\paragraph{1. At ``observable'' and ``instrument''.}
The system has a Hilbert space of finite dimension, and a state is a positive operator $\rho$ of unit trace. Positive means Hermitian with no negative eigenvalue, and $X\le Y$ means that $Y-X$ is positive. An observable is a finite family of positive operators $E_k$, its effects, with $\sum_k E_k=\mathbf{1}$. The eigenvalues of each effect therefore lie between 0 and 1. The observable is sharp if every effect is a projection, $E_k^2=E_k$. The Born rule gives outcome $k$ the probability $p_k=\mathrm{tr}(\rho E_k)$.

The state that a second measurement receives is fixed by an instrument, a family of maps with finitely many Kraus operators $M_{ka}$:
\begin{equation}\label{instr}
\mathcal{I}_k(\rho)=\sum_a M_{ka}\rho M_{ka}^\dagger ,\qquad \sum_a M_{ka}^\dagger M_{ka}=E_k .
\end{equation}
The trace of $\mathcal{I}_k(\rho)$ is $p_k$. After an outcome with $p_k>0$ the state is $\mathcal{I}_k(\rho)/p_k$, and if the outcome is ignored the state is $\sum_k\mathcal{I}_k(\rho)$. The L\"uders instrument has one Kraus operator for each outcome, the positive square root of the effect:
\begin{equation}\label{lueders}
\mathcal{I}_k(\rho)=A_k\rho A_k ,\qquad A_k=E_k^{1/2} .
\end{equation}
Throughout, successive measurements use the same instrument, and the state does not evolve between them.

\paragraph{2. At ``measured twice''.}
Let the first measurement give $k$ and the second $j$. The probability of this pair is $p_k$ times the Born probability of $j$ in the new state. The factor $p_k$ cancels the normalisation of that state, and cyclicity of the trace moves the Kraus operators onto $E_j$:
\begin{equation}\label{joint}
P(k,j)=\mathrm{tr}[E_j\,\mathcal{I}_k(\rho)]=\mathrm{tr}(\rho\,G_{kj}),\qquad G_{kj}=\sum_a M_{ka}^\dagger E_jM_{ka} .
\end{equation}
If $p_k=0$, the positive operator $\mathcal{I}_k(\rho)$ has zero trace and vanishes, so the formula covers this case too. Each $G_{kj}$ is positive, because its expectation value in a vector $v$ is a sum of expectation values of $E_j$ in the vectors $M_{ka}v$. Summing over $j$ and using \eqref{instr} gives the row sum
\begin{equation}\label{row}
\sum_j G_{kj}=E_k ,
\end{equation}
which holds for every instrument. The column sum $\sum_k G_{kj}$ is the effect for the second outcome when the first is ignored.

\paragraph{3. At ``for every input''.}
Two facts turn statements about probabilities into operator equations. First, a Hermitian $X$ with $\mathrm{tr}(\rho X)=0$ for every state is zero: taking for $\rho$ the projection onto an eigenvector shows that the corresponding eigenvalue vanishes. Second, if $X$ is positive and $\langle v|X|v\rangle=0$, then $X^{1/2}v$ has zero length, so $Xv=0$. It follows that a sum of positive operators can vanish in no other way than term by term.

An instrument is of the first kind if, for every input, the second outcome has the same distribution as the first. By the first fact this is the condition
\begin{equation}\label{first}
\sum_k G_{kj}=E_j\quad\mbox{for all } j .
\end{equation}
An instrument is repeatable if, for every input, the second outcome equals the first with probability one. The probability of agreement is $P_{\rm agree}=\sum_k P(k,k)$, and its complement is the expectation value of $\sum_{k\ne j}G_{kj}$. By the two facts, repeatability means that every $G_{kj}$ with $k\ne j$ vanishes. With \eqref{row} the condition reads
\begin{equation}\label{rep}
G_{kj}=\delta_{kj}E_k\quad\mbox{for all } k,j .
\end{equation}
Summing \eqref{rep} over $k$ gives \eqref{first}. Every repeatable instrument is therefore of the first kind.

\paragraph{4. At ``commuting effects give the first kind''.}
For the L\"uders instrument $G_{kj}=A_kE_jA_k$. Define, for any operator $B$,
\begin{equation}\label{channel}
\Lambda(B)=\sum_k A_kBA_k .
\end{equation}
Then $\Lambda(\rho)$ is the state after a measurement whose outcome is ignored, and \eqref{first} becomes $\Lambda(E_j)=E_j$.

To move $A_k$ past another operator we need to know that commuting with $E_k$ and commuting with its root are the same condition. The effect has finitely many distinct eigenvalues $\lambda_i$, and Lagrange interpolation supplies a polynomial $f$ with $f(\lambda_i)=\sqrt{\lambda_i}$ for all of them. Thus $A_k=f(E_k)$, and whatever commutes with $E_k$ commutes with $A_k$. The converse follows from $E_k=A_k^2$. If $B$ commutes with every effect, we obtain
\begin{equation}\label{easy}
\Lambda(B)=\sum_k A_k^2B=\sum_k E_kB=B .
\end{equation}
The choice $B=E_j$ shows that mutually commuting effects have a L\"uders instrument of the first kind.

\paragraph{5. At ``and conversely''.}
The equation $\Lambda(B)=B$ constrains a sum over $k$, while commutativity is a statement about each $k$ separately. The passage from one to the other is made by a sum of squares. Let $B$ be Hermitian, and write $\|X\|^2=\mathrm{tr}(X^\dagger X)$, which is positive unless $X=0$. The adjoint of $[A_k,B]=A_kB-BA_k$ is $BA_k-A_kB$. Multiplying out gives four terms, which cyclicity of the trace joins in pairs:
\begin{equation}
\begin{aligned}
\|[A_k,B]\|^2&=\mathrm{tr}(BA_k^2B-BA_kBA_k-A_kBA_kB+A_kB^2A_k)\\
&=2\,\mathrm{tr}(E_kB^2)-2\,\mathrm{tr}(BA_kBA_k) .
\end{aligned}
\end{equation}
In the sum over $k$ the effects add up to the identity, and the second term produces $\Lambda(B)$. Hence
\begin{equation}\label{squares}
\mathrm{tr}\bigl[B\,(B-\Lambda(B))\bigr]=\frac12\sum_k\|[A_k,B]\|^2 .
\end{equation}
Finite dimension enters here by making every trace finite, so that the terms may be rearranged and subtracted.

If $\Lambda(B)=B$, the left side is zero. No term on the right is negative, so every commutator $[A_k,B]$ vanishes, and with it $[E_k,B]$. Together with \eqref{easy} this proves
\begin{equation}\label{fixed}
\Lambda(B)=B\iff [E_k,B]=0\ \mbox{ for all } k .
\end{equation}
Taking $B=E_j$ for each $j$ shows that a L\"uders instrument of the first kind has commuting effects. Taking $B=\rho$ shows that a state survives the measurement with ignored outcome if and only if it commutes with every effect.

\paragraph{6. At ``not of the first kind''.}
The effects of an observable with two outcomes are $E$ and $\mathbf{1}-E$. They commute, so their L\"uders instrument is of the first kind, and a counterexample needs at least three outcomes. On a qubit with Pauli matrices $\vec\sigma$, take unit vectors $\vec n_0,\vec n_1,\vec n_2$ in the $xz$ plane at angles $2\pi k/3$ from the $z$ axis, and put
\begin{equation}
Q_k=\tfrac12(\mathbf{1}+\vec n_k\cdot\vec\sigma),\qquad E_k=\tfrac23Q_k,\qquad A_k=\sqrt{\tfrac23}\,Q_k .
\end{equation}
These vectors satisfy $\sum_k\vec n_k=0$, which normalises the observable, and $\sum_k(\vec n_k\cdot\vec b)\,\vec n_k=\frac32\vec b$ for any $\vec b$ in their plane. Since $Q_k$ is a projection of rank one, $Q_k(\vec b\cdot\vec\sigma)Q_k=(\vec n_k\cdot\vec b)\,Q_k$. Therefore
\begin{equation}
\Lambda(\vec b\cdot\vec\sigma)=\tfrac23\sum_k(\vec n_k\cdot\vec b)\,Q_k=\tfrac12\,\vec b\cdot\vec\sigma ,\qquad
\Lambda(E_j)=\tfrac13\bigl(\mathbf{1}+\tfrac12\vec n_j\cdot\vec\sigma\bigr) .
\end{equation}
For the input $Q_0$, outcome 0 has probability $2/3$ in the first measurement and $1/2$ in the second. For $B=E_0$, both sides of \eqref{squares} equal $1/9$.

\paragraph{7. At ``repeatable if and only if projections''.}
An effect commutes with its own root, so the L\"uders instrument has $G_{kk}=A_kE_kA_k=E_k^2$, whether or not different effects commute. Using $\sum_kE_k=\mathbf{1}$ we find
\begin{equation}\label{defect}
P_{\rm agree}=\sum_k\mathrm{tr}(\rho E_k^2),\qquad 1-P_{\rm agree}=\sum_k\mathrm{tr}[\rho\,(E_k-E_k^2)] .
\end{equation}
The eigenvalues of $E_k-E_k^2$ have the form $\lambda(1-\lambda)$ with $0\le\lambda\le1$, so this operator is positive. If $P_{\rm agree}=1$ for every input, the two facts of comment 3 give $E_k^2=E_k$ for each $k$. Conversely, if every effect is a projection, \eqref{defect} gives $P_{\rm agree}=1$ for every input.

Orthogonality of the projections is a consequence and need not be assumed. Multiply $\sum_jE_j=\mathbf{1}$ from both sides by $E_k$ and subtract $E_k^3=E_k$. What remains is
\begin{equation}\label{orth}
0=\sum_{j\ne k}E_kE_jE_k=\sum_{j\ne k}(E_jE_k)^\dagger(E_jE_k) .
\end{equation}
Each term is positive and so vanishes, which gives $E_jE_k=0$ for $j\ne k$.

\paragraph{8. At ``for sharp observables the two notions coincide''.}
The L\"uders instrument of a sharp observable is repeatable and hence of the first kind. The equivalence of the two notions extends to every instrument of the form \eqref{instr} whose effects are projections. One direction was shown in comment 3, and the other needs a lemma.

Let $Q$ be a projection and $0\le G\le Q$. For a vector with $Qv=0$ we have $0\le\langle v|G|v\rangle\le\langle v|Q|v\rangle=0$, so $Gv=0$. Every vector in the range of $\mathbf{1}-Q$ is of this type. Thus $G(\mathbf{1}-Q)=0$, that is, $G=GQ$.

Now let the instrument be of the first kind. The operator $G_{kj}$ is one of the positive terms of the row sum \eqref{row}, so $G_{kj}\le E_k$. It is also one of the positive terms of the column sum \eqref{first}, so $G_{kj}\le E_j$. Applying the lemma to both inequalities, and then the orthogonality that follows from \eqref{orth}, gives
\begin{equation}
G_{kj}=G_{kj}E_k=G_{kj}E_jE_k=0\qquad(j\ne k) .
\end{equation}
The row sum then leaves $G_{kk}=E_k$, and the instrument is repeatable.

\paragraph{9. At the hypotheses of the theorem.}
In finite dimension and with finitely many outcomes, three statements are now proved. The L\"uders instrument is of the first kind if and only if its effects commute. It is repeatable if and only if its effects are projections. Any instrument of a sharp observable is of the first kind if and only if it is repeatable.

The word ``L\"uders'' cannot be dropped from the first two statements. On a qubit with orthonormal basis $|0\rangle,|1\rangle$, the Kraus operators $M_0=|0\rangle\langle0|$ and $M_1=|0\rangle\langle1|$ have the commuting projections $|0\rangle\langle0|$ and $|1\rangle\langle1|$ as effects. The input $|1\rangle$ gives first outcome 1 and then outcome 0, each with certainty. This instrument is neither of the first kind nor repeatable.

In the other direction, take three dimensions with orthonormal basis $|1\rangle,|2\rangle,|3\rangle$ and
\begin{equation}
E_1=\mathrm{diag}(1,0,\tfrac12),\qquad E_2=\mathrm{diag}(0,1,\tfrac12),\qquad M_{ka}=|k\rangle\langle a|\,E_k^{1/2} ,
\end{equation}
where $a$ runs over the basis. Equation \eqref{joint} gives $G_{kj}=\langle k|E_j|k\rangle E_k=\delta_{kj}E_k$, so this instrument is repeatable although the observable is not sharp. The L\"uders instrument of the same observable has $E_1^2+E_2^2=\mathrm{diag}(1,1,\frac12)$. Its outcomes agree with certainty for the input $|1\rangle$ and with probability $1/2$ for the input $|3\rangle$, so agreement on one input does not establish repeatability.

\paragraph{10. At ``$(1+\eta^2)/2$ for every input''.}
Take a qubit with $\sigma_z=|0\rangle\langle0|-|1\rangle\langle1|$, outcomes $s=\pm1$, and a sharpness parameter $0\le\eta\le1$. With $q=(1-\eta)/2$, the effects and their roots are
\begin{equation}\label{qubit}
\begin{gathered}
E_s=\tfrac12(\mathbf{1}+s\eta\sigma_z),\\
A_+=\mathrm{diag}(\sqrt{1-q},\sqrt{q}),\qquad A_-=\mathrm{diag}(\sqrt{q},\sqrt{1-q}) .
\end{gathered}
\end{equation}
Here $q$ is the probability that an eigenstate of $\sigma_z$ gives the outcome opposite to its eigenvalue. All these matrices are diagonal, so $G_{st}=E_sE_t$. Write $z=\mathrm{tr}(\rho\sigma_z)$ and use $\sigma_z^2=\mathbf{1}$ to obtain
\begin{equation}\label{table}
P(s,t)=\tfrac14\bigl[1+(s+t)\,\eta z+st\,\eta^2\bigr] .
\end{equation}
Summing over $t$ gives $(1+s\eta z)/2$, and summing over $s$ gives $(1+t\eta z)/2$. The two distributions coincide, as the first kind requires. In the sum of the two terms with $s=t$ the parts linear in $z$ cancel:
\begin{equation}\label{agree}
P_{\rm agree}=\frac{1+2\eta z+\eta^2}{4}+\frac{1-2\eta z+\eta^2}{4}=\frac{1+\eta^2}{2} .
\end{equation}
The input has dropped out because $E_+^2+E_-^2$ is a multiple of the identity. The instrument is of the first kind for every $\eta$, and repeatable if and only if $\eta=1$.

The probability of confirming a particular outcome does depend on the input when $0<\eta<1$. Dividing $P(s,s)$ by $p_s=(1+s\eta z)/2$, taken to be nonzero, gives
\begin{equation}\label{cond}
P(s\,|\,s)=1-\frac{1-\eta^2}{2(1+s\eta z)} .
\end{equation}
Of the two outcomes, the less probable one is thus less likely to be confirmed.

\paragraph{11. At ``first kind'' versus ``undisturbed''.}
After outcome $s$ the expectation value of $\sigma_z$ is
\begin{equation}
z_s=\frac{\mathrm{tr}(\rho E_s\sigma_z)}{p_s}=\frac{z+s\eta}{1+s\eta z} .
\end{equation}
The weighted mean $\sum_sp_sz_s=\sum_s(z+s\eta)/2$ equals $z$. The first-kind property thus holds through a balance between the two conditional states. The off-diagonal element $\rho_{01}=\langle0|\rho|1\rangle$ has no such balance. Each of the two terms of $\Lambda(\rho)$ multiplies it by $\sqrt{q(1-q)}$, so
\begin{equation}\label{coh}
\Lambda(\rho)_{01}=c\,\rho_{01},\qquad c=2\sqrt{q(1-q)}=\sqrt{1-\eta^2} .
\end{equation}
For $\eta>0$ every state with $\rho_{01}\ne0$ is changed, in accordance with \eqref{fixed}.

\paragraph{12. At ``the same statistics''.}
Consider any instrument with the effects \eqref{qubit} whose Kraus operators are diagonal, $M_{sa}=\mathrm{diag}(x_{sa},y_{sa})$. They commute with $E_t$, so \eqref{joint} again gives $G_{st}=E_sE_t$. Such an instrument is of the first kind and obeys \eqref{table} and \eqref{agree}. With the outcome ignored it multiplies $\rho_{01}$ by $c'=\sum_{s,a}x_{sa}y_{sa}^*$. By \eqref{instr}, the sums $\sum_a|x_{sa}|^2$ and $\sum_a|y_{sa}|^2$ are the diagonal entries of $E_s$, whose product is $q(1-q)$. The Cauchy--Schwarz inequality, applied to each $s$, yields
\begin{equation}\label{cs}
|c'|\le2\sqrt{q(1-q)}=\sqrt{1-\eta^2} .
\end{equation}
Within this class the L\"uders instrument therefore retains the largest coherence that the effects allow.

\paragraph{13. At ``repeat and take the majority''.}
Apply the L\"uders instrument of \eqref{qubit} an odd number $n$ of times and report the sign that occurs more often. This block is again an instrument with two outcomes. A sequence with $r$ plus signs has the diagonal Kraus operator $A_+^rA_-^{n-r}$, whatever their order, and there are $\binom nr$ such sequences. For the input $|0\rangle$ the majority is minus with probability
\begin{equation}\label{major}
\epsilon_n=\sum_{r=0}^{(n-1)/2}\binom nr(1-q)^rq^{n-r} .
\end{equation}
Exchanging the two signs and the two basis states shows that $|1\rangle$ gives the majority plus with the same probability. The block therefore has effects of the form \eqref{qubit}, with $\eta$ replaced by $\eta_n=1-2\epsilon_n$. By comment 12 it is of the first kind, and two successive blocks disagree with probability
\begin{equation}\label{block}
D_n=\tfrac12(1-\eta_n^2)=2\epsilon_n(1-\epsilon_n) .
\end{equation}
By \eqref{coh}, one block with ignored outcome multiplies $\rho_{01}$ by $c^n$.

These two quantities bound each other. Since $q\le\sqrt{q(1-q)}$ and $n-2r>0$, each product $(1-q)^rq^{n-r}=[q(1-q)]^rq^{n-2r}$ in \eqref{major} is at most $[q(1-q)]^{n/2}$. The binomial coefficients in that sum add up to $2^{n-1}$, so $\epsilon_n\le c^n/2$ and $D_n\le c^n$. Inequality \eqref{cs}, applied to the block, gives $c^{2n}\le1-\eta_n^2=2D_n$. Together,
\begin{equation}\label{bounds}
\tfrac12c^{2n}\le D_n\le c^n .
\end{equation}
For $0<\eta<1$ we have $0<c<1$. No finite block is then repeatable, and the probability of disagreement tends to zero as $n$ grows.

\paragraph{14. At ``read through a second system''.}
The roots in \eqref{qubit} arise from a unitary coupling followed by a sharp reading of a pointer. Let the pointer be a second qubit with Pauli matrices $\vec\tau$ and basis $|u_\pm\rangle$, where $\tau_z|u_\pm\rangle=\pm|u_\pm\rangle$. Prepare it in $|u_+\rangle$ and apply
\begin{equation}\label{coupling}
U=\exp\Bigl[-\frac i2\Bigl(\frac\pi2\mathbf{1}-\phi\,\sigma_z\Bigr)\otimes\tau_y\Bigr],\qquad 0\le\phi\le\frac\pi2 .
\end{equation}
On the eigenspace $\sigma_z=\mu$, with $\mu=\pm1$, this rotates the pointer through $\theta_\mu=\pi/2-\mu\phi$ into the state $\cos(\theta_\mu/2)|u_+\rangle+\sin(\theta_\mu/2)|u_-\rangle$. Reading $\tau_z$ with result $s$ applies to the system the Kraus operator $M_s=\langle u_s|U|u_+\rangle$. It is diagonal, with entries $\cos(\theta_\mu/2)$ for $s=+1$ and $\sin(\theta_\mu/2)$ for $s=-1$, whose squares are
\begin{equation}
\cos^2\frac{\theta_\mu}{2}=\frac{1+\mu\sin\phi}{2},\qquad \sin^2\frac{\theta_\mu}{2}=\frac{1-\mu\sin\phi}{2} .
\end{equation}
Because $0\le\theta_\mu\le\pi$, no entry is negative, and $M_s$ is the positive root of its effect. The scheme realises the L\"uders instrument of \eqref{qubit} with $\eta=\sin\phi$ and $c=\cos\phi$.

\paragraph{15. At the numbers: $^{27}$Al$^+$ read by quantum logic with $^9$Be$^+$.}
Model the aluminium clock ion by two clock states $|0\rangle$ and $|1\rangle$, and the beryllium logic ion by the pointer. We assume that the whole transfer sequence of one cycle acts on the two ions as \eqref{coupling}, and that the logic ion is read and prepared afresh without error. We also assume that the clock states neither decay nor acquire a relative phase between cycles. The conditional angle has the assumed value $\phi=1.2$ rad, and the results below belong to this model. The input is $\sqrt w\,|0\rangle+\sqrt{1-w}\,|1\rangle$ with $w=0.9$, so that $z=2w-1=0.8$.

One cycle has $\eta=0.932$ and $q=0.034$. Equation \eqref{table} gives
\begin{equation}
\begin{gathered}
P(+,+)=0.840,\qquad P(-,-)=0.094,\\
P(+,-)=P(-,+)=0.033 .
\end{gathered}
\end{equation}
The outcome plus has probability 0.873 in the first cycle and the same probability in the second. The two cycles agree with probability 0.934, for this or any other input. By \eqref{cond}, a first plus is confirmed with probability 0.962 and a first minus with probability 0.742. One cycle with ignored outcome reduces $\rho_{01}$ from 0.300 to 0.109. For blocks of $n$ cycles, \eqref{major}, \eqref{block} and \eqref{coh} give the following values.

\begin{center}
\begin{tabular}{cccc}
$n$ & $\epsilon_n$ & $D_n$ & $c^n$\\ \hline
1 & 0.033980 & 0.065652 & 0.362358\\
3 & 0.003386 & 0.006748 & 0.047579\\
5 & 0.000373 & 0.000745 & 0.006247\\
7 & 0.000043 & 0.000086 & 0.000820
\end{tabular}
\end{center}

If two successive verdicts are required to disagree with probability below 0.001, the shortest odd block that suffices has five cycles. Its coherence factor $c^5=0.0062$ is smaller than the value $\sqrt{1-\eta_5^2}=0.0386$ of the L\"uders instrument with the same effects, so the block is a different instrument. Every block in the table is of the first kind, and by the lower bound in \eqref{bounds} none is repeatable.

The conditional angle $\phi$ is varied in the figure, which shows the disagreement $D_n$ of the four blocks, valid for every input, together with the bounds \eqref{bounds} for $n=5$. Each $D_n$ starts from $1/2$ at $\phi=0$, where the pointer learns nothing, and falls as $\phi$ grows, faster for the longer blocks. At the assumed $\phi=1.2$ rad, $D_5$ and $D_7$ lie below the required 0.001, while $D_1$ and $D_3$ would need a larger angle.

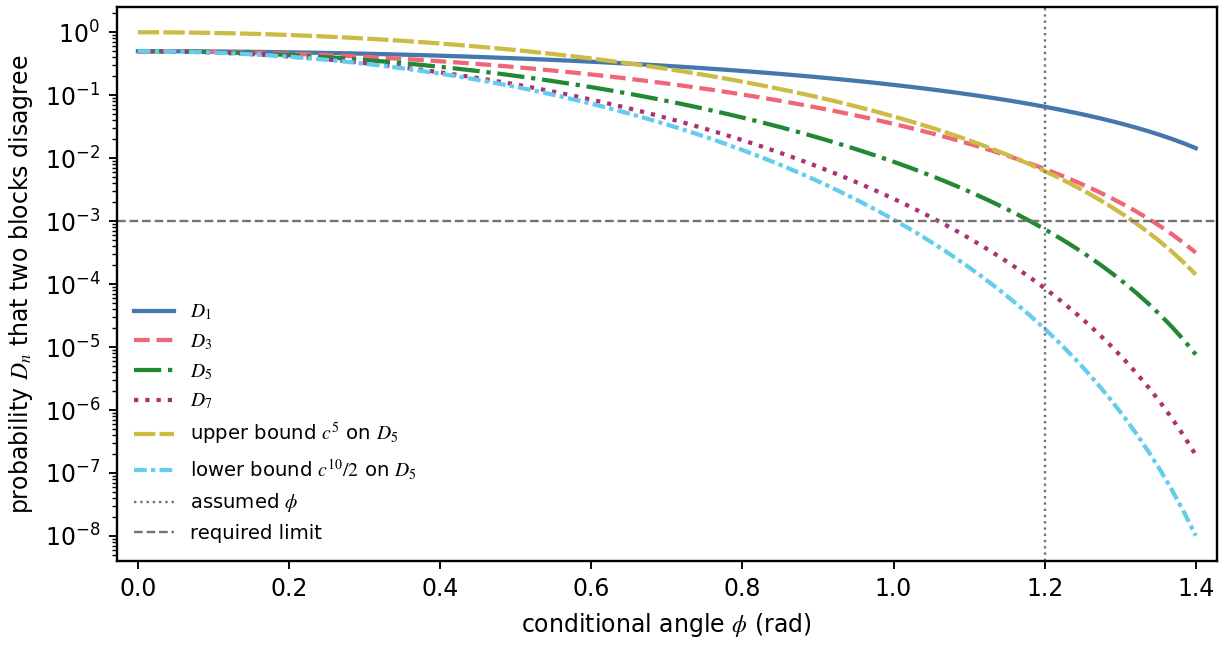

